# Biaxial to uniaxial strength ratio for randomly oriented surface cracks

A polished window face can be tested in uniaxial tension and then have to carry equibiaxial tension in use. For surface cracks of random in-plane orientation that respond to normal stress alone, the two strengths at equal area and equal failure probability are related by

$$
\frac{\sigma_{b}}{\sigma_{u}}=\left[\frac{\Gamma(m+\tfrac12)}{\sqrt{\pi}\,\Gamma(m+1)}\right]^{1/m},
$$

where $\sigma_b$ is the equibiaxial strength, $\sigma_u$ the uniaxial strength and $m>0$ the Weibull modulus. The derivation averages the crack population over orientation under each stress state and then equates the failure probabilities.

## Premises and conventions

Tension is positive. Stresses are those that would act at the crack site without the crack.

1. **Stress.** A face of area $A$ carries a uniform in-plane stress with principal values $\sigma_1,\sigma_2\ge 0$. In the uniaxial case $(\sigma_1,\sigma_2)=(\sigma,0)$; in the equibiaxial case $(\sigma_1,\sigma_2)=(\sigma,\sigma)$.
2. **Crack geometry.** Each crack plane is perpendicular to the face, so its unit normal lies in the face. The angle between this normal and the first principal axis is $\theta$, with $0\le\theta<\pi$, because $\theta$ and $\theta+\pi$ describe the same plane.
3. **Failure criterion.** A crack has a fixed critical stress $S$. It runs when the normal stress on its plane, $\sigma_n$, reaches $S$. Shear on the crack plane has no effect, and $S$ does not change with time.
4. **Weakest link.** The cracks do not interact, and the part fails as soon as one crack runs. Cracks at the edges and in the interior are excluded.
5. **Population.** The cracks form a Poisson process in position, critical stress and angle. The mean number per unit area with critical stress at most $s$ is
$$
N(s)=\frac{1}{A_0}\left(\frac{s}{s_0}\right)^m ,
$$
with a reference area $A_0$ and a scale stress $s_0$. The angle is independent of $S$ and uniform on $[0,\pi)$, with density $1/\pi$.

Both stress states act on the same area $A$ and on the same population, that is, with the same $m$, $s_0$ and $A_0$.

## Step 1: normal stress on a crack

With the unit normal $\mathbf n=(\cos\theta,\sin\theta)$ in principal axes, the normal stress is

$$
\sigma_n=\mathbf n^{T}\begin{pmatrix}\sigma_1&0\\0&\sigma_2\end{pmatrix}\mathbf n
=\sigma_1\cos^2\theta+\sigma_2\sin^2\theta .
$$

The two cases give

$$
\sigma_n^{\text{uni}}=\sigma\cos^2\theta,\qquad
\sigma_n^{\text{biax}}=\sigma(\cos^2\theta+\sin^2\theta)=\sigma .
$$

Under equibiaxial tension every crack carries the full stress, whatever its direction. Under uniaxial tension a crack carries the full stress if its normal lies along the load, and a smaller one otherwise.

## Step 2: failure probability

A crack at angle $\theta$ runs if $S\le\sigma_n(\theta)$. The mean number of such cracks on the face follows by summing over angles:

$$
M=A\int_0^{\pi}\frac{d\theta}{\pi}\,N\big(\sigma_n(\theta)\big)
=\frac{A}{A_0 s_0^m}\,\frac1\pi\int_0^\pi \sigma_n(\theta)^m\,d\theta .
$$

In a Poisson process the number of points in a region of finite mean $M$ is Poisson distributed, so the probability of finding none is $e^{-M}$. By the weakest-link premise this is the survival probability. The failure probability is therefore

$$
P=1-e^{-M}.
$$

Inserting the two normal stresses gives

$$
M_u(\sigma)=\frac{A}{A_0}\left(\frac{\sigma}{s_0}\right)^m J_m,\qquad
M_b(\sigma)=\frac{A}{A_0}\left(\frac{\sigma}{s_0}\right)^m,
$$

with the orientation average

$$
J_m=\frac1\pi\int_0^\pi(\cos^2\theta)^m\,d\theta .
$$

Both cases are Weibull distributions with the same modulus $m$. They differ by the factor $J_m$ in the exponent.

## Step 3: the orientation average

The integrand is symmetric about $\theta=\pi/2$, so

$$
J_m=\frac2\pi\int_0^{\pi/2}(\cos^2\theta)^m\,d\theta .
$$

Substitute $t=\cos^2\theta$. On this interval $\cos\theta=t^{1/2}$ and $\sin\theta=(1-t)^{1/2}$, hence

$$
dt=-2\cos\theta\sin\theta\,d\theta
\quad\Rightarrow\quad
d\theta=-\frac{dt}{2\,t^{1/2}(1-t)^{1/2}} .
$$

The limits $\theta=0$ and $\theta=\pi/2$ become $t=1$ and $t=0$. The minus sign reverses them:

$$
J_m=\frac1\pi\int_0^1 t^{\,m-1/2}(1-t)^{-1/2}\,dt
=\frac1\pi\,B\!\left(m+\tfrac12,\tfrac12\right).
$$

The beta function obeys $B(p,q)=\Gamma(p)\Gamma(q)/\Gamma(p+q)$ for $p,q>0$, and $\Gamma(\tfrac12)=\sqrt\pi$. Therefore

$$
J_m=\frac{\Gamma(m+\tfrac12)\,\sqrt\pi}{\pi\,\Gamma(m+1)}
=\frac{\Gamma(m+\tfrac12)}{\sqrt\pi\,\Gamma(m+1)} .
$$

For a positive integer $m$, repeated use of $\Gamma(x+1)=x\Gamma(x)$ turns this into a product:

$$
J_m=\prod_{k=1}^{m}\frac{2k-1}{2k}=\frac{(2m)!}{4^m(m!)^2}.
$$

## Step 4: equal probability

Let $\sigma_u$ and $\sigma_b$ be the stresses that give the same failure probability $P$, with $0<P<1$. Since $P=1-e^{-M}$ increases strictly with $M$, equal probabilities require equal means, $M_b(\sigma_b)=M_u(\sigma_u)$:

$$
\frac{A}{A_0}\left(\frac{\sigma_b}{s_0}\right)^m
=\frac{A}{A_0}\left(\frac{\sigma_u}{s_0}\right)^m J_m .
$$

The area, the reference area and the scale stress cancel. Taking the positive $m$-th root gives the result:

$$
\boxed{\;\frac{\sigma_b}{\sigma_u}=J_m^{1/m}
=\left[\frac{\Gamma(m+\tfrac12)}{\sqrt\pi\,\Gamma(m+1)}\right]^{1/m}\;}
$$

The ratio does not depend on $P$. Every quantile of the strength distribution is scaled by the same factor, and so is the mean strength.

## Consequences

**The biaxial strength is lower.** Since $0\le\cos^2\theta\le1$, with values below 1 at all angles except $\theta=0$, the average satisfies $0<J_m<1$. Hence $\sigma_b<\sigma_u$ for every $m>0$.

**The ratio rises with $m$.** Write $X=\cos^2\theta$ and let angle brackets denote the average over $\theta$. For $0<p<q$ the function $x^{q/p}$ is strictly convex on $x\ge0$, and $X$ is not constant. Jensen's inequality then gives

$$
\langle X^q\rangle>\langle X^p\rangle^{q/p}
\quad\Rightarrow\quad
J_q^{1/q}>J_p^{1/p}.
$$

**The ratio lies between 1/4 and 1.** At small $m$, use $J_0=1$ and the digamma function $\psi=\Gamma'/\Gamma$:

$$
\lim_{m\to0}\frac{\ln J_m}{m}=\psi(\tfrac12)-\psi(1)=-2\ln2
\quad\Rightarrow\quad
\lim_{m\to0}J_m^{1/m}=\frac14 .
$$

At large $m$, choose any $\delta$ between 0 and 1. A fixed fraction $f>0$ of the angles has $\cos^2\theta\ge1-\delta$, so $J_m\ge f(1-\delta)^m$ and

$$
1> J_m^{1/m}\ge f^{1/m}(1-\delta)\;\longrightarrow\;1-\delta .
$$

Because $\delta$ can be made as small as desired, the ratio tends to 1.

**Average the power, not the stress.** The mean normal stress in uniaxial tension is $\sigma\langle\cos^2\theta\rangle=\sigma/2$. Using it in place of the average of $\sigma_n^m$ would give a strength ratio of 1/2 for every $m$. Since $J_1=1/2$ and the ratio rises strictly with $m$, that shortcut agrees with the result at $m=1$ and at no other modulus.

The plot below shows the strength ratio $J_m^{1/m}$ against the Weibull modulus, on which alone it depends, together with its two limits and the constant value from the mean normal stress. The ratio climbs from near 1/4 towards 1 and crosses the shortcut's line once, at $m=1$. The shortcut therefore overestimates the biaxial strength below this modulus and underestimates it above.

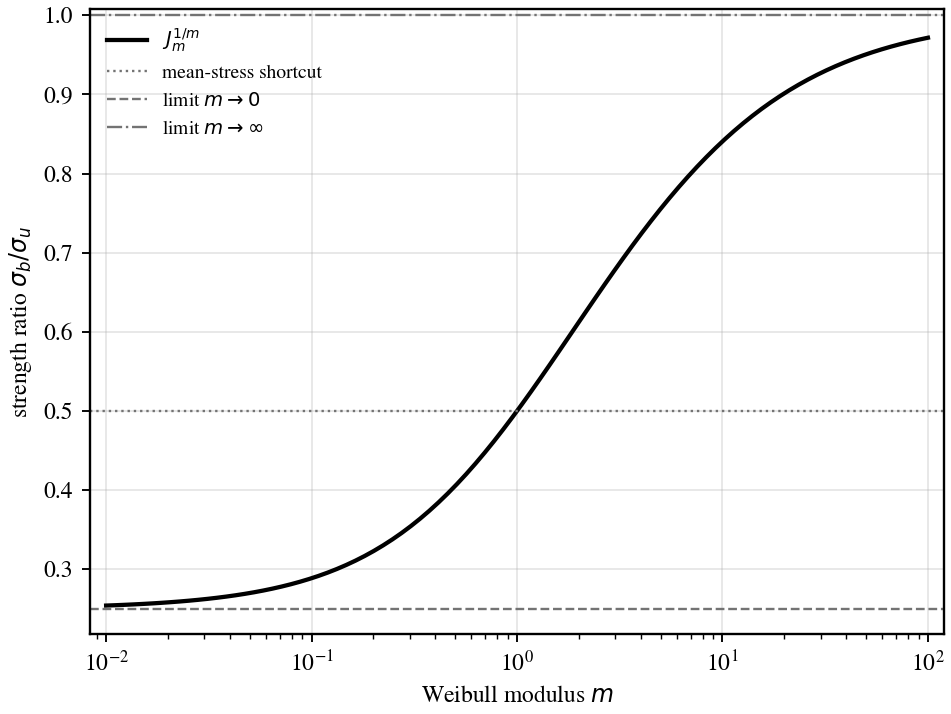

**At equal stress the biaxial case fails more often.** The means obey $M_b(\sigma)=M_u(\sigma)/J_m$. With $e^{-M}=1-P$, the failure probabilities at the same stress $\sigma$ are related by

$$
1-P_b(\sigma)=\big[1-P_u(\sigma)\big]^{1/J_m}.
$$

## Illustration: a fused silica window

Consider a model fused silica window of a lithography tool whose face satisfies the premises above. Its Weibull modulus is assumed to be $m=$ 8. In uniaxial tension over the area $A$, the stress at which the failure probability reaches an assumed 1 % is assumed to be $\sigma_u=$ 60 MPa.

The orientation average is

$$
J_m=\frac{\Gamma(m+\tfrac12)}{\sqrt\pi\,\Gamma(m+1)},
$$

which evaluates to 0.1964. The strength ratio $J_m^{1/m}$ is 0.816. For the same area and the same failure probability, the equibiaxial strength of the model window is therefore

$$
\sigma_b=J_m^{1/m}\,\sigma_u ,
$$

or 49.0 MPa.

If the uniaxial value of 60 MPa were instead applied equibiaxially, the mean number of running cracks would be larger by the factor $1/J_m$, which is 5.09. The failure probability would then be 4.99 % instead of 1 %.